Optimum absorption thickness in fluorescence thickness gauging

Setting and premises
– Model of an Au bond pad read on Au Lα: uniform film of thickness t and density ρ, wider than the beam. Parallel monochromatic beam, fixed angles, primary fluorescence, no background.
– χ = μ₁/sin ψ₁ + μ₂/sin ψ₂. Here μ₁, μ₂ are the film's mass attenuation coefficients for the incident and the Lα photons; ψ₁, ψ₂ are the beam angles measured from the surface.
– A layer at depth z contributes counts ∝ exp(−χρz) dz. Integration from 0 to t, with x = χρt, gives
  N = N∞ [1 − exp(−x)]. (1)
– N∞, the count from an infinitely thick film, is proportional to the incident dose.
– Poisson counts, σ_N = √N; χρ and N∞ known without error; linear error propagation:
  r = σ_t/t = √N / (x dN/dx). (2)
– Task: choose t for the smallest r at a given incident dose.

Wrong attempt (its conclusion is false)
W1. From (1): dN/dx = N∞ exp(−x) = N/[exp(x) − 1].
W2. Give every thickness the same detected count, N = N₀.
W3. Then r = [exp(x) − 1]/(x √N₀).
W4. The slope of r has the sign of x exp(x) − exp(x) + 1. This is 0 at x = 0 and has derivative x exp(x) > 0, so r rises with x.
W5. Wrong answer: the thinner the pad the better, with r → 1/√N₀ as x → 0.

Symptom
A pad of vanishing thickness emits no Lα photons, yet W5 ranks it best. By (1), holding N₀ requires N∞ = N₀/[1 − exp(−x)], which diverges as x → 0, and the dose diverges with it.

Faulty line
W2. The task fixes the dose, hence N∞. The count N must vary with x.

Mended derivation
Insert (1) into (2) at fixed N∞:
  r = exp(x) √[1 − exp(−x)] / (x √N∞). (3)
Differentiate the logarithm:
  d ln r/dx = 1 + 1/{2[exp(x) − 1]} − 1/x.
Set it to zero:
  1/x = 1 + 1/{2[exp(x) − 1]}, with root x* = 0.644.
Second derivative:
  d² ln r/dx² = 1/x² − 1/[8 sinh²(x/2)].
Since sinh(x/2) > x/2, this exceeds 1/(2x²) > 0. So ln r is convex, and x* is its single minimum.

Size of the error
Assumed χρ = 6000 cm⁻¹; dose set so that N∞ = 10⁶. The numbers are the model's.
– Optimum pad: t* = x*/(χρ) = 1070 nm, r = 0.204 %.
– Thin pad chosen in the spirit of W5: t = 50 nm, x = 0.0300. By (3), r = 0.590 %.
– W3, with N₀ set to the optimum pad's count, promises 0.147 % for the thin pad. The true error is 4.01 times that.
– The slip thus promises a gain over the optimum pad, but the thin pad's error is 2.90 times larger than the optimum pad's.
– As r ∝ 1/√N∞, the thin pad needs 8.40 times the dose to match the optimum pad.

The true error has its minimum at t* and climbs again for thinner pads, whereas the error promised by W3 keeps falling as the pad thins; the two curves cross at t*. Plotted is r against t, from (3) at fixed N∞ = 10⁶ and from W3 with N₀ held at the optimum pad's count, both for χρ = 6000 cm⁻¹.

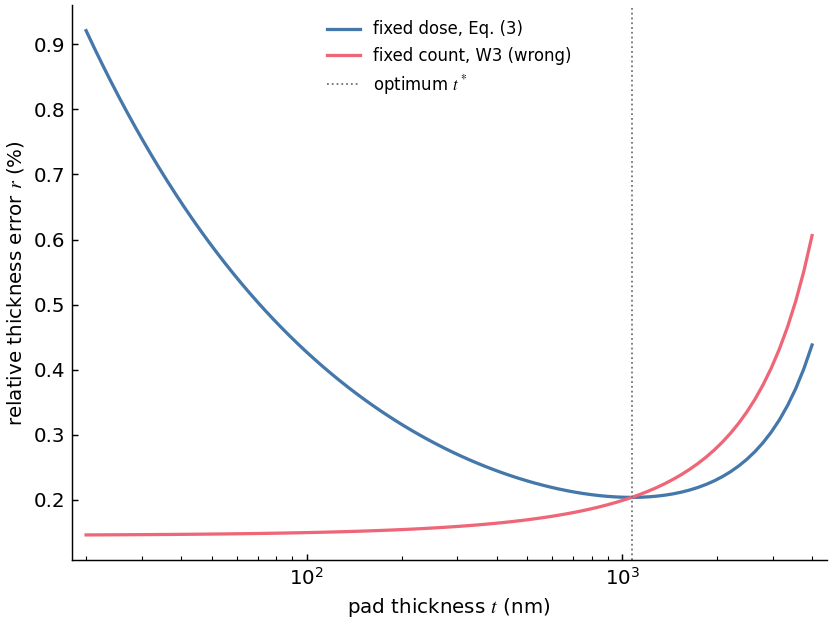

